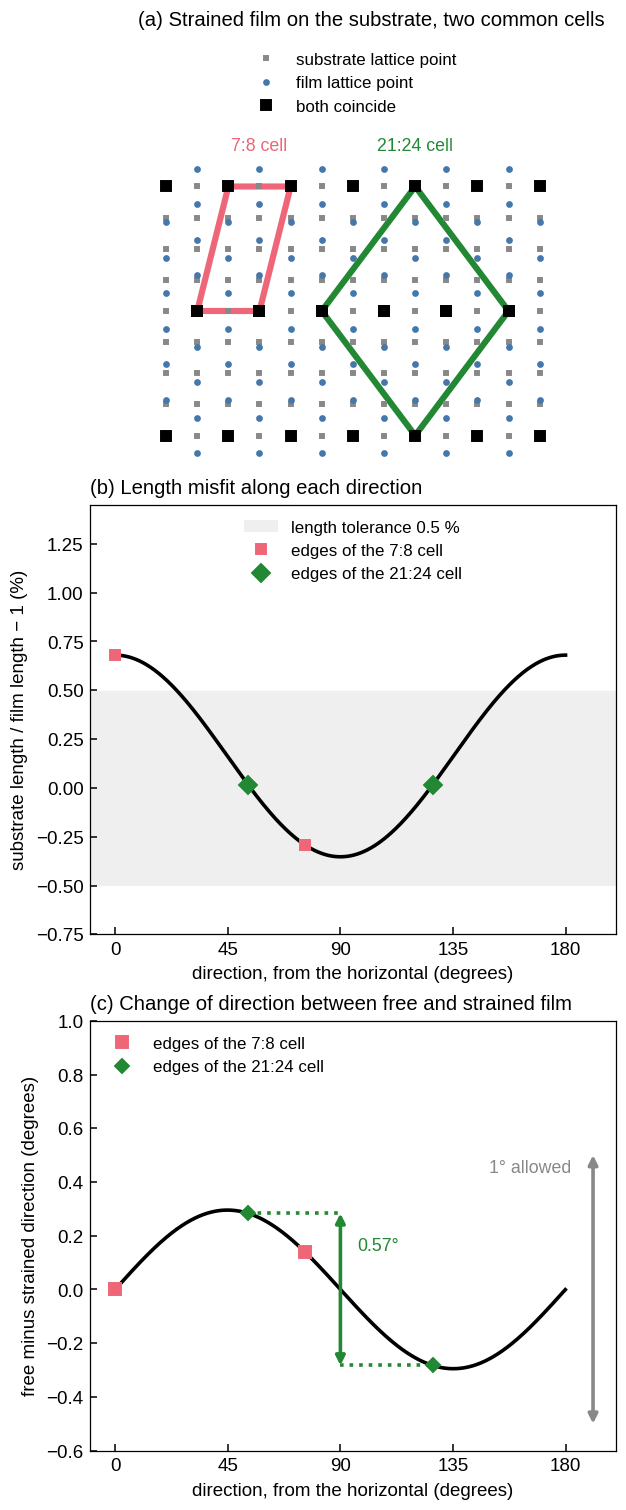

**Exercise**

A hexagonal CdTe(111) film is to be laid on square GaAs(001). A geometric search, with cubic lattice constants set to 6.48 Å and 5.65 Å, looks for cells common to both lattices. A label $p{:}q$ means that $p$ film cells lie on $q$ substrate cells. The substrate is rigid; the film takes up all the strain. Panel (a) shows lattice points, not atoms.

The program describes each common cell by the shortest pair of edges that generates its repeat. These are the edges outlined in panel (a). It accepts the cell if

- each edge length fits within 0.5 %, and
- the angle between the edges changes by no more than 1°.

1. Which of the two outlined cells is accepted? For the other, name the edge and the test that remove it.
2. Using only the black squares, decide whether the two cells represent different ways of fitting the film to the substrate.
3. Take the green cell alone. From its edge misfit, its angle change and its shape, find the film strain along the horizontal and the vertical. Compare your results with the curve in panel (b).
4. Can you draw a cell with the area of the 7:8 cell and all corners on black squares that would pass both limits, if the program were willing to test its edges? Use your answer to explain why the accepted cell appears in the list.

**Solution**

**1. The verdict.** In panel (b), both green diamonds lie inside the grey band, and the green arrow in panel (c) is shorter than the grey one. The 21:24 cell is accepted.

The 7:8 cell loses on one marker: the salmon square at 0°, which lies above the band. This is its horizontal edge. Its other edge fits, and its angle changes by only about 0.14°, the height difference between the salmon squares in panel (c).

**2. Counting coincidences.** The four corners of any such cell together count as one lattice point. The salmon cell has no further black squares inside or on its edges, so it is a smallest repeat of the coincidence pattern. Add the black squares inside the green outline to its one corner point: the total is the ratio of the areas, $24/8$.

Both outlines therefore lie on the same pattern of black squares, with the same strained film. The larger cell is a repeated description of one interface geometry.

**3. The strain behind the good edges.** The green edges have a length misfit of only about $+0.02\,\%$. Now look at the bottom corner of the rhombus. Panel (c) shows that, on going from the free to the strained film, its two edges turn away from each other, opening the corner by 0.57°. Each edge turns by half of this:

$$\eta = 0.285^\circ = 0.00497\ \text{rad}.$$

Let $\beta$ be the angle between an edge and the vertical. Each edge crosses 3 substrate spacings horizontally and 4 vertically, so $\tan\beta=3/4$. For an edge of fixed length $L$, the horizontal part is $L\sin\beta$ and the vertical part $L\cos\beta$. A small opening $\eta$ changes them by the fractions

$$\eta\cot\beta = 0.00497\times\tfrac43 = +0.66\,\%,$$

$$-\eta\tan\beta = -0.00497\times\tfrac34 = -0.37\,\%.$$

Adding the small edge misfit gives strains of about $+0.68\,\%$ horizontally and $-0.35\,\%$ vertically. Compare these with the curve in panel (b) at 0° and 90°: the green cell contains the very strain that disqualified the salmon one.

Its edges hide this strain because the film is stretched along one axis and compressed along the other. Between the axes there must be directions whose length does not change, where the curve crosses zero. The green edges lie almost exactly there. Lines in these directions keep their length but turn, so the distortion appears in the angle, where the program allows 1°.

**4. The same small cell with other edges.** Such a cell exists. Start at the left corner of the green rhombus and take the next black square to its right. These are two opposite corners of a narrow upright rhombus. The other two are the black squares midway between them horizontally, one in the top row and one in the bottom row.

Its diagonals are 2 and 8 substrate spacings, so its area is

$$\tfrac12\times2\times8=8$$

substrate cells, as required. Its edges run at about 76° and 104°. The first direction carries the salmon marker inside the band in panel (b); the second has the same misfit by the curve's symmetry about 90°. In panel (c) the two turns are about $+0.14^\circ$ and $-0.14^\circ$, giving an angle change of 0.28°. Both tests are passed.

The program never tries this pair, because the horizontal repeat, only 2 spacings long, is shorter than the rhombus edges. It must test the most stretched direction. In the tripled cell, the shortest horizontal repeat has grown to 6 spacings, while the slanted edges measure $\sqrt{3^2+4^2}=5$. The horizontal direction drops out of the test, and the cell passes.

The 21:24 cell thus owes its place in the list to the choice of edges, not to a better fit. It costs three times the area and relieves no strain. A limit on the largest strain in any direction would treat both cells alike: accept both or reject both.